Dear colleague,

Interstitials that exchange atoms with an extended defect take on a supersaturation set by the energy of the last atom added to that defect. With $C_I$ the concentration of free self-interstitials and $C_I^*$ its equilibrium value at the same temperature, the result derived below is

$$S\equiv\frac{C_I}{C_I^*}=\exp\!\left(\frac{E_c}{kT}\right),$$

where $E_c$ is the energy of that last atom relative to an atom on a perfect lattice site. I then work out $E_c$ for a large faulted loop and put in numbers at 950 °C.

## Premises and conventions

1. Energies and free energies are counted per atom relative to the perfect crystal, so an atom on a perfect lattice site has chemical potential zero. The external stress is zero.
2. Free interstitials are dilute and do not interact. $C_I$ is their concentration around the defect, outside its strain field.
3. The Fermi level is fixed and is the same for $C_I$ and $C_I^*$. The free energy $g_I$ of one interstitial on a given site includes its vibrations, charge states and orientations.
4. A defect holding $n$ extra atoms has free energy $F(n)$ relative to $n$ atoms of perfect crystal. It changes size by capturing or emitting one interstitial at a time.
5. The emission rate depends on the defect and the temperature, but not on $C_I$. The capture coefficient is taken as equal for successive sizes.

I write $k$ for Boltzmann's constant and $\beta$ for the capture coefficient, so that a defect captures interstitials at the rate $\beta C_I$.

## Step 1: the chemical potential of free interstitials

Place $N$ interstitials on $M$ available sites. The number of arrangements is $W(N)=\binom{M}{N}$, and

$$\frac{W(N)}{W(N-1)}=\frac{M-N+1}{N}.$$

Taking one more atom from the perfect crystal and making it the $N$-th interstitial therefore changes the free energy by

$$\mu_I=g_I-kT\ln\frac{W(N)}{W(N-1)}=g_I+kT\ln\frac{N}{M-N+1}.$$

For a dilute population, $N\ll M$, the fraction becomes $N/M=C_I/C_s$, where $C_s$ is the density of interstitial sites:

$$\mu_I=g_I+kT\ln\frac{C_I}{C_s}.$$

Equilibrium with perfect lattice sites means $\mu_I=0$. This defines

$$C_I^*=C_s\exp\!\left(-\frac{g_I}{kT}\right).$$

Eliminating $g_I$ gives

$$\mu_I=kT\ln\frac{C_I}{C_I^*}=kT\ln S.$$

The supersaturation thus measures the free energy released when a free interstitial moves to a perfect lattice site.

## Step 2: the emission rate of a defect

Define the free energy of the last added atom,

$$g_n=F(n)-F(n-1).$$

Let the defect be in full equilibrium with a bath of interstitials at chemical potential $\mu_I$. The probability of finding it with $n$ atoms is proportional to $\exp\{-[F(n)-n\mu_I]/kT\}$, so

$$\frac{p_n}{p_{n-1}}=\exp\!\left(-\frac{g_n-\mu_I}{kT}\right)=S\exp\!\left(-\frac{g_n}{kT}\right).$$

Detailed balance requires that captures by size $n-1$ and emissions from size $n$ be equally frequent. With $e_n$ the emission rate from size $n$,

$$\beta C_I\,p_{n-1}=e_n\,p_n.$$

Inserting the ratio of probabilities and $C_I=SC_I^*$ gives

$$e_n=\beta C_I^*\exp\!\left(\frac{g_n}{kT}\right).$$

The concentration $C_I$ has cancelled, in agreement with premise 5. The expression therefore continues to hold when the bath is not in equilibrium with the defect.

## Step 3: local equilibrium

The mean growth rate of a defect of size $n$ is capture minus emission:

$$\frac{dn}{dt}=\beta C_I-e_n=\beta C_I^*\left[S-\exp\!\left(\frac{g_n}{kT}\right)\right].$$

Local equilibrium means that the two rates balance, hence

$$S=\exp\!\left(\frac{g_n}{kT}\right).$$

Now separate energy from entropy. With $s_c$ the vibrational and configurational entropy gained by the defect when the last atom joins it, $g_n=E_c-Ts_c$, and

$$S=\exp\!\left(\frac{E_c}{kT}\right)\exp\!\left(-\frac{s_c}{k}\right).$$

Neglecting $s_c$ gives the result stated at the start. The entropy of the *free* interstitial has not been neglected. Its part for a given site is contained in $g_I$ and cancels between $C_I$ and $C_I^*$. Its part from the arrangements on the sites gives the term $kT\ln(C_I/C_s)$ in $\mu_I$.

The growth law also shows what happens when two kinds of defect share one bath. If $S$ lies between their two balance values, the kind with the larger $g_n$ shrinks and the kind with the smaller $g_n$ grows. Atoms pass from the less stable defects to the more stable ones.

## Step 4: why the supersaturation is pinned

Balance at the defect has to compete with loss to the surface. Let there be $N_d$ equal defects per volume, with balance value $S_c=\exp(E_c/kT)$. Let the surface hold its interstitials at $C_I^*$ and drain the excess with a time constant $\tau$. Then

$$\frac{dC_I}{dt}=N_d\beta C_I^*(S_c-S)-\frac{C_I^*(S-1)}{\tau}.$$

Assume that $S_c$ changes slowly compared with the relaxation of $C_I$, so that the left side may be set to zero. With $P=N_d\beta\tau$,

$$P(S_c-S)=S-1,\qquad S=\frac{PS_c+1}{P+1},$$

and the distance from the balance value is

$$S_c-S=\frac{S_c-1}{P+1}.$$

For $P\gg1$, when an interstitial is recaptured many times before it reaches the surface, $S$ is pinned at $S_c$. The number of stored atoms does not appear in this value except through $E_c$.

A rodlike {311} defect shows this plainly in a simple model. Let it grow in length at fixed cross-section, with energy $E(n)=E_{\rm ends}+n\varepsilon$. Then $E(n)-E(n-1)=\varepsilon$ for each size, and $S$ stays on the plateau $\exp(\varepsilon/kT)$ while the rod dissolves. For a compact cluster or a loop, $E_c$ depends on size and the plateau drifts as the defect evolves.

## Step 5: temperature dependence

For a given defect with $E_c$ positive and independent of temperature,

$$\frac{dS}{dT}=-\frac{E_c}{kT^2}\,S<0.$$

The supersaturation falls as the anneal temperature rises. The concentration itself need not fall. Writing $g_I=E_f-Ts_f$, with $E_f$ and $s_f$ independent of temperature,

$$C_I=SC_I^*=C_s\,e^{s_f/k}\exp\!\left(-\frac{E_f-E_c}{kT}\right).$$

If $E_f>E_c$ and $C_s$ is constant, $C_I$ rises with temperature while $S$ falls, because $C_I^*$ rises faster than $C_I$.

## Step 6: the energy $E_c$ of a large faulted loop

Consider a circular interstitial loop of radius $R$ on a {111} plane of a diamond-cubic crystal with lattice constant $a$. Its Burgers vector is $\frac{a}{3}\langle111\rangle$, perpendicular to the loop plane, with length $b=a/\sqrt3$. The cubic cell holds 8 atoms, so the atomic volume is $\Omega=a^3/8$. The inserted disc has volume $\pi R^2b$ and contains

$$n=\frac{\pi R^2b}{\Omega}$$

atoms.

The loop energy has two parts. The stacking fault costs $\gamma$ per area. The bounding dislocation costs elastic and core energy along its length. For an isolated prismatic loop in an infinite, isotropic, linearly elastic medium, with $R$ much larger than the core, this second part is $2\pi R\Lambda\ln(R/r_0)$, where

$$\Lambda=\frac{Gb^2}{4\pi(1-\nu)}.$$

Here $G$ is the shear modulus and $\nu$ is Poisson's ratio. The length $r_0$ absorbs the core energy and the numerical constants that accompany the logarithm. Thus

$$E(R)=\pi R^2\gamma+2\pi R\Lambda\ln\frac{R}{r_0}.$$

For large $n$ the cost of the last atom is the derivative $dE/dn$. The two derivatives with respect to $R$ are

$$\frac{dE}{dR}=2\pi R\gamma+2\pi\Lambda\left(\ln\frac{R}{r_0}+1\right),\qquad \frac{dn}{dR}=\frac{2\pi Rb}{\Omega}.$$

Their quotient is

$$E_c=\frac{\Omega}{b}\left[\gamma+\frac{\Lambda}{R}\left(\ln\frac{R}{r_0}+1\right)\right].$$

The line term has the derivative

$$\frac{d}{dR}\left[\frac{\Lambda}{R}\left(\ln\frac{R}{r_0}+1\right)\right]=-\frac{\Lambda}{R^2}\ln\frac{R}{r_0},$$

which is negative for $R>r_0$. Larger loops therefore have smaller $E_c$ and hold a lower supersaturation. By the growth law of Step 3, they grow at the expense of smaller ones.

The line term vanishes as $R\to\infty$, but the fault term remains:

$$S\;\to\;\exp\!\left(\frac{\gamma\Omega}{b\,kT}\right)>1\qquad(\gamma>0).$$

Within these premises, a loop that keeps its fault holds the interstitials above equilibrium however large it becomes.

## Numerical illustration: a large faulted loop at 950 °C

Take a model diamond-cubic semiconductor containing faulted loops of radius 100 nm. The material parameters are all assumed, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| lattice constant $a$ | 0.54 nm |
| fault energy $\gamma$ | 0.07 J/m² |
| shear modulus $G$ | 65 GPa |
| Poisson's ratio $\nu$ | 0.2 |
| core length $r_0$ | 0.2 nm |

The temperature is $T=$ 1223.15 K, which gives $kT=$ 105 meV. Each loop contains 4.98 × 10⁵ atoms.

The fault contributes $\gamma\Omega/b=$ 27.6 meV to the cost of the last atom, and the dislocation line contributes 17.9 meV. Together,

$E_c=$ 45.4 meV, so $E_c/kT=$ 0.431.

With the entropy of the added atom neglected, the supersaturation is

**$S=\exp(E_c/kT)=$ 1.54.**

In the limit of infinite radius, the fault alone would hold $S$ at 1.30. For the loop of 100 nm, with its energy parameters held fixed, $S$ falls by 0.543 thousandths per kelvin of added anneal temperature.

The supersaturation falls steeply with radius for small loops, then levels off towards the value held by the fault alone, which it still exceeds at the largest radius shown. The plot gives the balance value $S=\exp(E_c/kT)$ against $R$ at 950 °C, with the material parameters of the table held fixed and the entropy of the added atom neglected.

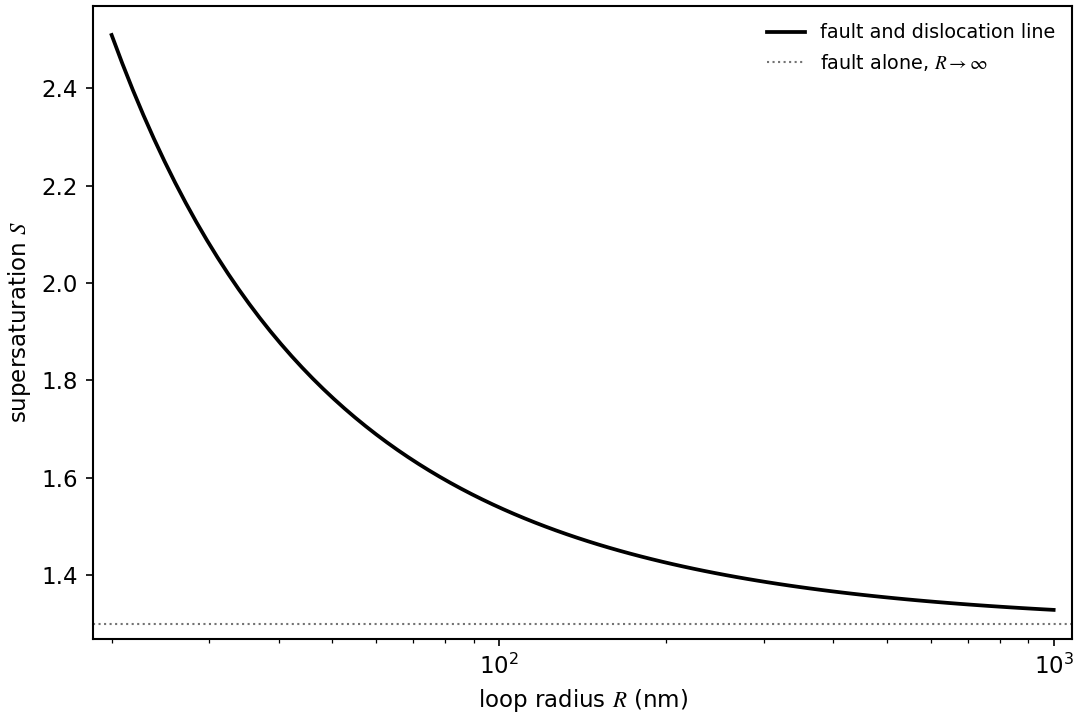

The small $E_c$ also shows how much rests on the neglected entropy. By the formula of Step 3, an entropy gain of $s_c=E_c/T=$ 0.431 $k$ per added atom would cancel the energy term and bring $S$ down to 1. If you extract $kT\ln S$ from a measured supersaturation in local equilibrium with such loops, you therefore obtain the free energy $g_n=E_c-Ts_c$, and it equals $E_c$ when $s_c$ is zero.